Dear colleague,

If the overtone has no intensity of its own, the areas and positions of the two lines of a Fermi dyad fix the coupling and the uncoupled positions of its two states. This letter sets out how far that inference carries in each regime. The system is a model of dense CO₂ as a process fluid in a cell with a window. All molecular parameters and readings below belong to the model.

PREMISES AND CONVENTIONS

The model molecule is linear, symmetric and triatomic. State 1 is the fundamental of the symmetric stretch, and state 2 is the totally symmetric component of the bend overtone. These two states couple to each other and to no third state. All energies are wavenumbers:

E₁, E₂ = uncoupled positions, D₀ = E₁ − E₂ (signed), W = coupling, D = observed splitting.

The real amplitudes a₁ and a₂ are the non-resonant transition elements of the isotropic polarisability from the ground state. Reversing the phase of state 2 reverses W and a₂ together, so I choose the phase that makes W positive. The sign of r = a₂/a₁ then has a meaning, because the sign of the product a₁a₂W does not depend on phases.

R is the intensity of the upper line divided by that of the lower line, where intensity means the squared amplitude. I assume resolved lines, integrated areas, and a local-field factor and window transmission that are equal for both lines.

THE TWO-STATE RESULT

Measured from the mean position, the Hamiltonian has diagonal elements D₀/2 and −D₀/2 and off-diagonal element W. Its eigenvalues are ±D/2, with

D = √(D₀² + 4W²).

The upper state is cos t |1⟩ + sin t |2⟩ and the lower is −sin t |1⟩ + cos t |2⟩, where cos 2t = D₀/D and sin 2t = 2W/D, so that 0 < t < π/2. The line amplitudes are

upper: a₁ cos t + a₂ sin t
lower: a₂ cos t − a₁ sin t.

This is a rotation of the pair (a₁, a₂), so the summed intensity a₁² + a₂² is conserved. For a dark overtone, a₂ = 0, the ratio is cot² t, which gives

R = (D + D₀)/(D − D₀), D₀ = D (R − 1)/(R + 1), W = D √R/(1 + R).

The intensity-weighted mean position of the lines is then E₁ itself, because it equals the expectation value of the Hamiltonian in state 1.

DIMENSIONAL ANALYSIS

The mean position drops out of D and R. Two energies and two amplitudes remain, and they form two pure numbers:

δ = D₀/(2W) and r = a₂/a₁.

Hence D/(2W) = √(1 + δ²) depends on δ alone, and R depends on δ and r. With a dark overtone,

R = (δ + √(1 + δ²))², or ln R = 2 arsinh δ.

Reversing δ turns R into 1/R.

The size of W follows from a cubic term Φ Q₁(Q₂ₐ² + Q₂ᵦ²) in the potential, with mass-weighted normal coordinates and harmonic angular frequencies ω₁ and ω₂. The stretch contributes the element √(ħ/2ω₁). The two bend directions together contribute ħ/ω₂. As an energy, for Φ > 0,

hcW = Φ ħ^(3/2)/(√2 ω₁^(1/2) ω₂).

Multiply all nuclear masses by λ at a fixed potential. Each frequency scales as λ^(−1/2) and Φ as λ^(−3/2), so W scales as λ^(−3/4). If the diagonal anharmonic shifts are left out, D₀ scales as λ^(−1/2), and δ therefore grows as λ^(1/4).

Now expand the polarisability as α₀ + α′Q₁ + ½α″(Q₂ₐ² + Q₂ᵦ²). The same matrix elements give r = α″ √(ħω₁/2)/(α′ω₂). Combining r with D₀ and W produces a third useful number,

K = r D₀/W = 2rδ = α″ ω₁(ω₁ − 2ω₂)/(α′Φ),

where the last form again uses the harmonic D₀. It contains no ħ and does not change with λ. K measures the overtone's own amplitude against the amplitude it borrows, as the far regime below shows.

NEAR RESONANCE: |δ| ≪ 1, DARK OVERTONE

Expansion gives

D = 2W (1 + δ²/2 + …)
R = 1 + 2δ + 2δ² + δ³ + …

The splitting responds to D₀ in second order and the ratio in first order. Close to resonance the splitting therefore measures W, and the departure of R from 1 measures D₀.

FAR FROM RESONANCE: |δ| ≫ 1, DARK OVERTONE

For positive D₀,

D = D₀ + 2W²/D₀ + …
R = 4δ² + 2 − 1/(4δ²) + … = D₀²/W² + 2 − …

The splitting now measures D₀, and the weak line, with a share near W²/D₀² of the total, measures W. For negative D₀, replace D₀ by |D₀| and R by 1/R.

The leading forms of the splitting, 2W and |D₀|, meet at |δ| = 1. There D = 2√2 W, and R is 3 + 2√2 = 5.83 or its inverse.

The limits W → 0 and D₀ → 0 do not commute. At fixed positive D₀, W → 0 sends R to infinity. At fixed W, D₀ → 0 sends R to 1. What counts is δ, not the smallness of either energy.

A BRIGHT OVERTONE

Write r = tan β. The two line amplitudes become √(a₁² + a₂²) times cos(t − β) and sin(β − t), so

R = cot²(t − β).

The brightness of the overtone acts as an error in the mixing angle. If the dark-overtone formulas are applied anyway, they return apparent values

D₀,app = D₀ cos 2β + 2W sin 2β
W_app = |W cos 2β − ½D₀ sin 2β|.

These satisfy D₀,app² + 4W_app² = D² for every β. Reproducing the measured splitting is therefore no test of the assumption a₂ = 0.

To first order in r, with |K| < 1,

D₀,app = D₀ + 4Wr, W_app = W − D₀r.

The relative errors have magnitudes 2|r|/|δ| for D₀ and 2|r||δ| for W. They are equal at |δ| = 1, where each is 2|r|. Near resonance the error goes mainly into D₀, and far from it mainly into W. The logarithm of the ratio itself shifts by 2Dr/W to first order in r, which is 4r at resonance and grows with |δ|.

The relative error in D₀ falls and that in W rises as δ grows, and the two curves cross close to δ = 1. Plotted are the magnitudes of both errors when the dark-overtone formulas are applied to a bright overtone, from the full expressions for D₀,app and W_app, with positive δ and an assumed amplitude ratio r = 0.05 held fixed.

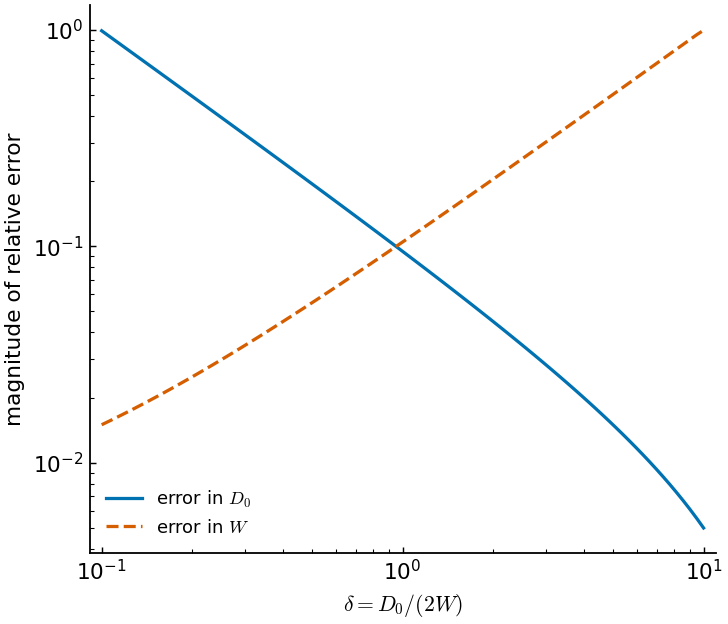

Far from resonance, with D₀ positive, the lower line has the leading amplitude

a₁(r − W/D₀) = −a₁(W/D₀)(1 − K).

For |K| ≪ 1 the weak line is borrowed intensity. For |K| ≫ 1 it is the overtone's own. At K near 1 the two contributions cancel. The full condition for one line to vanish, for nonzero r, is

D₀ = W(1 − r²)/r.

The vanishing line is the lower one for positive r and the upper one for negative r. The other line then carries the whole of a₁² + a₂².

FROM SCATTERED POWER TO R

Let S be the ratio of scattered powers, upper line over lower. Scattered power carries the fourth power of the scattered wavenumber. With ν_L the laser wavenumber and ν₊ and ν₋ the line shifts,

R = S [(ν_L − ν₋)/(ν_L − ν₊)]⁴.

To leading order this adds 4D/(ν_L − ν₋) to ln S. If the detector counts photons at fixed irradiance, the exponent 4 becomes 3.

When the overtone is bright, the isotropic part should be separated first. For freely oriented molecules and linearly polarised light observed at right angles to its polarisation, it is I∥ − (4/3)I⊥, where ∥ and ⊥ denote scattered polarisation relative to the incident one. With a dark overtone in every tensor component, both lines carry the same tensor up to a factor, and R is the same for each polarisation.

NUMBERS FOR THE MODEL FLUID

Take these made-up readings at the highest working density: shifts of 1385 and 1280 cm⁻¹, a power ratio S = 1.6, and a vacuum laser wavelength of 532 nm. The wavenumber factor raises the ratio to R = 1.639. With D = 105 cm⁻¹ and a dark overtone,

W = 50.9 cm⁻¹
D₀ = 25.4 cm⁻¹
E₁ = 1345.2 cm⁻¹
E₂ = 1319.8 cm⁻¹.

Without the wavenumber factor, D₀ would come out as 24.2 cm⁻¹.

Here δ = 0.250, which lies on the near-resonance side of the crossover. The series through δ² gives R = 1.624, and the δ³ term brings it to 1.639. The crossover |δ| = 1 would require |D₀| = 102 cm⁻¹ at this W.

Now let the overtone have an assumed relative amplitude of magnitude |r| = 0.05. Define θ = arccot √R, between 0 and π/2. For |β| smaller than both θ and π/2 − θ, the one admissible mixing angle is t = θ + β. Both conditions hold here. The same readings then mean:

r positive: D₀ = 15.1 cm⁻¹, W = 52.0 cm⁻¹
r negative: D₀ = 35.5 cm⁻¹, W = 49.4 cm⁻¹.

The coupling moves little in relative terms while D₀ moves strongly, as the near-resonance error formulas require. The overtone's intensity in the uncoupled basis is a fraction r² = 0.00250 of the fundamental's, yet its interference enters linearly in r.

SCALING WITH DENSITY

Let x be the density divided by the highest working density. I assume that W and a dark overtone persist at all x, and that D₀ changes linearly with slope κ:

D₀(x) = D₀(1) + κ(x − 1).

Differentiation gives

dD/dx = κ D₀/D, d(ln R)/dx = 2κ/D.

The splitting loses its first-order response at resonance. The response of ln R is greatest there, because D is smallest there. With an assumed κ = 20 cm⁻¹ the model gives:

x = 0: D₀ = 5.42 cm⁻¹, D = 102.02 cm⁻¹, R = 1.11
x = 1/2: D₀ = 15.4 cm⁻¹, D = 103.04 cm⁻¹, R = 1.35
x = 1: D₀ = 25.4 cm⁻¹, D = 105.00 cm⁻¹, R = 1.64

The same splitting belongs to D₀ and to −D₀. The ratio separates these cases, since R exceeds 1 for positive D₀ and falls below 1 for negative D₀.

WHICH READING DETERMINES D₀ BETTER?

Let σ_D be the standard uncertainty of the splitting and σ_L that of ln R. Suppose first that W is known. To first order, the uncertainty of D₀ is

from the splitting: D σ_D/|D₀|
from the ratio: D σ_L/2.

The factor D cancels in the comparison, and the two are equal at

|D₀| = 2σ_D/σ_L.

Below this value the ratio is the better measure, and above it the splitting is. For given uncertainties σ_D = 0.2 cm⁻¹ and σ_L = 0.02, the crossover lies at |D₀| = 20 cm⁻¹, which the model fluid reaches at x = 0.729.

The linear estimate for the splitting breaks down at resonance. A splitting one uncertainty above its minimum 2W corresponds to |D₀| = √(4Wσ_D + σ_D²) = 6.39 cm⁻¹. At x = 0 the model's D₀ is below this value, so a single splitting does not resolve it from zero at one standard uncertainty.

An uncertainty σ_W in the coupling adds 4Wσ_W/|D₀| to the error budget of the splitting method. It equals the contribution of σ_D when σ_W = Dσ_D/(4W), which is 0.103 cm⁻¹ at x = 1. A single deperturbation with independent errors in D and ln R gives

σ_W² = (Wσ_D/D)² + (W D₀σ_L/(2D))²,

or σ_W = 0.157 cm⁻¹ at x = 1. This exceeds the threshold. To bring the coupling's contribution down to that of σ_D, the mean of n independent determinations of this quality needs n of at least (σ_W/threshold)² = 2.32, rounded up to a whole number.

If W is not known beforehand, D and R must supply both quantities. The ratio then contributes 2W²σ_L/D to the uncertainty of D₀, or 0.988 cm⁻¹ at x = 1. The wavenumber factor changes ln R by 0.0240, more than σ_L, so it belongs in the analysis at this precision.

For your cell, the order of work follows from these scales. Correct the areas for the wavenumber factor, obtain W and D₀ from D and R, and carry the interval allowed for r through t = θ + β. In the model, the assumed |r| moves D₀ by more than the reading error of the ratio does.